Thermal runaway behind a series resistance

A conduction path at uniform temperature T has the field-independent conductance G = Gp exp(−θ/T), where θ = E/k, E is the activation energy and k is Boltzmann's constant. It loses heat through a thermal resistance Rth to surroundings at T₀. We take Gp, E and Rth constant and E > 4kT₀. With a voltage V across the path, the steady state obeys

T = T₀ + Rth G V².  (1)

This state is stable while the heating power P grows more slowly with T than the loss, that is, while the gain g = Rth dP/dT is below 1. At fixed V, differentiating P = GV² and using (1) gives

g = f(T) ≡ θ(T − T₀)/T².

The cold steady state is lost where f first reaches 1:

Tc = (θ/2)(1 − s),  Vc² = Δ/[Rth G(Tc)],  (2)

with s = √(1 − 4T₀/θ) and Δ = Tc − T₀ = Tc²/θ. For kT₀ ≪ E this becomes Vc² ≈ kT₀²/[e E Rth G(T₀)], where e is the base of natural logarithms.

The assumption examined here is that V stays fixed as the path heats. It entered when P was differentiated. To drop it, let a source hold a voltage U across the path and a constant series resistance Rs whose heat does not reach the path. With x = Rs G(T),

V = U/(1 + x),  P = GU²/(1 + x)²,  g = f(T)(1 − x)/(1 + x).  (3)

Heating now shifts voltage from the path to the resistor and lowers the gain. Along the steady states, (1) and (3) give

d ln U/dT = (1 − g)/[2(T − T₀)],

so the threshold g = 1 is the first maximum of U(T).

To find its shift, put xc = Rs G(Tc) and y = (T − Tc)/Δ, and take xc ≪ s². By (1), d ln V/dT = (1 − f)/[2(T − T₀)]. Since f(Tc) = 1 and f′(Tc) = s/Δ, we have V ≈ Vc(1 − sy²/4). Also x ≈ xc(1 + y), because θ/Tc² = 1/Δ. To second order in xc and y,

U = V(1 + x) ≈ Vc(1 + xc + xc y − sy²/4).

The maximum lies at y = 2xc/s. The rise δT of the threshold temperature and the threshold source voltage Uc are therefore

δT ≈ 2xcΔ/s,  Uc ≈ Vc(1 + xc + xc²/s).  (4)

The first correction, xcVc, is the drop across Rs at the unperturbed critical current G(Tc)Vc. The path's own voltage at threshold, Vc(1 − xc²/s), is unchanged to first order.

Consider a model of the threshold set of a NiO cell at T₀ = 350 K, with the set identified as the loss of the cold state. Assume E = 0.3 eV, 1/G(T₀) = 50000 Ω, Rth = 10⁶ K/W and Rs = 500 Ω; the results belong to this model. Equation (2) gives s = 0.773, Tc = 394.8 K and Vc = 0.851 V. The conductance at Tc is 3.09 times its value at T₀, and xc = 0.0309.

The first correction raises the threshold by 26.3 mV, or 3.1%, and the second-order term adds 1.1 mV. Solving g = 1 numerically gives a total shift of 27.5 mV. The temperature shift is 3.6 K from (4) and 4.2 K numerically.

A sufficiently large Rs removes the threshold. By (3), g = 1 requires

Rs = (f − 1)/[(f + 1)G(T)].

The right side has its maximum where f² = 4T₀/T − 1, with Tc < T < 2T₀. In the model this maximum is 1590 Ω, at 430 K. For larger Rs the gain stays below 1, and the temperature rises continuously with U.

The maximum of U(T), which marks the threshold, moves to higher temperature and voltage as Rs grows, and then disappears. Along the steady states of (1) and (3), plotted with the model's T₀, E, G(T₀) and Rth, it lies at Tc for Rs = 0 and 4.2 K higher for Rs = 500 Ω. At the limiting value of 1590 Ω only a horizontal inflection at 430 K remains, and at twice that resistance the curve rises throughout.

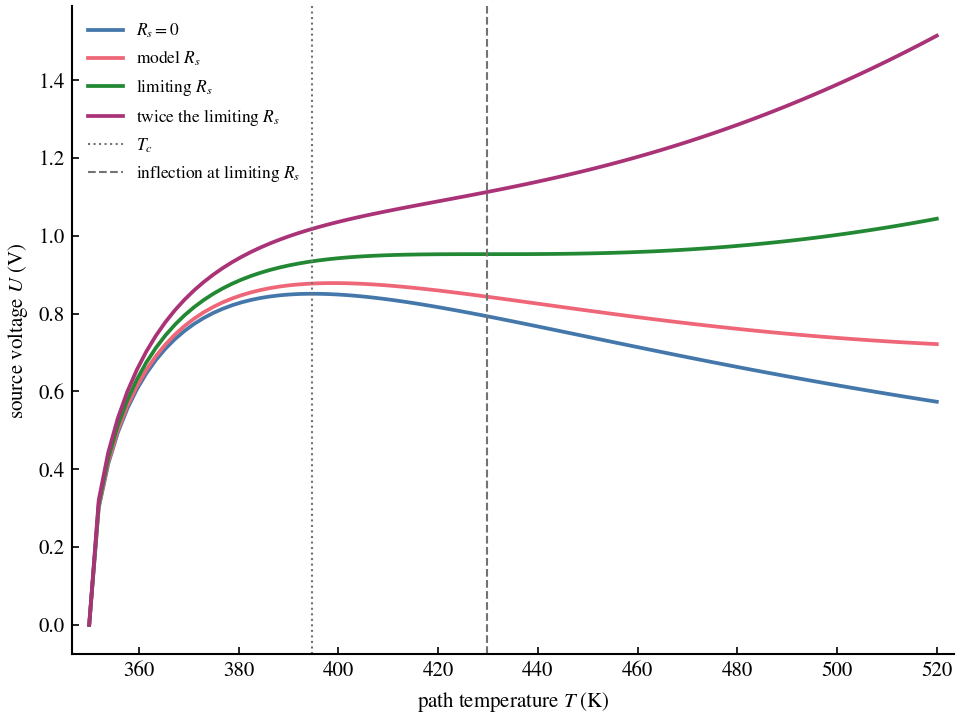

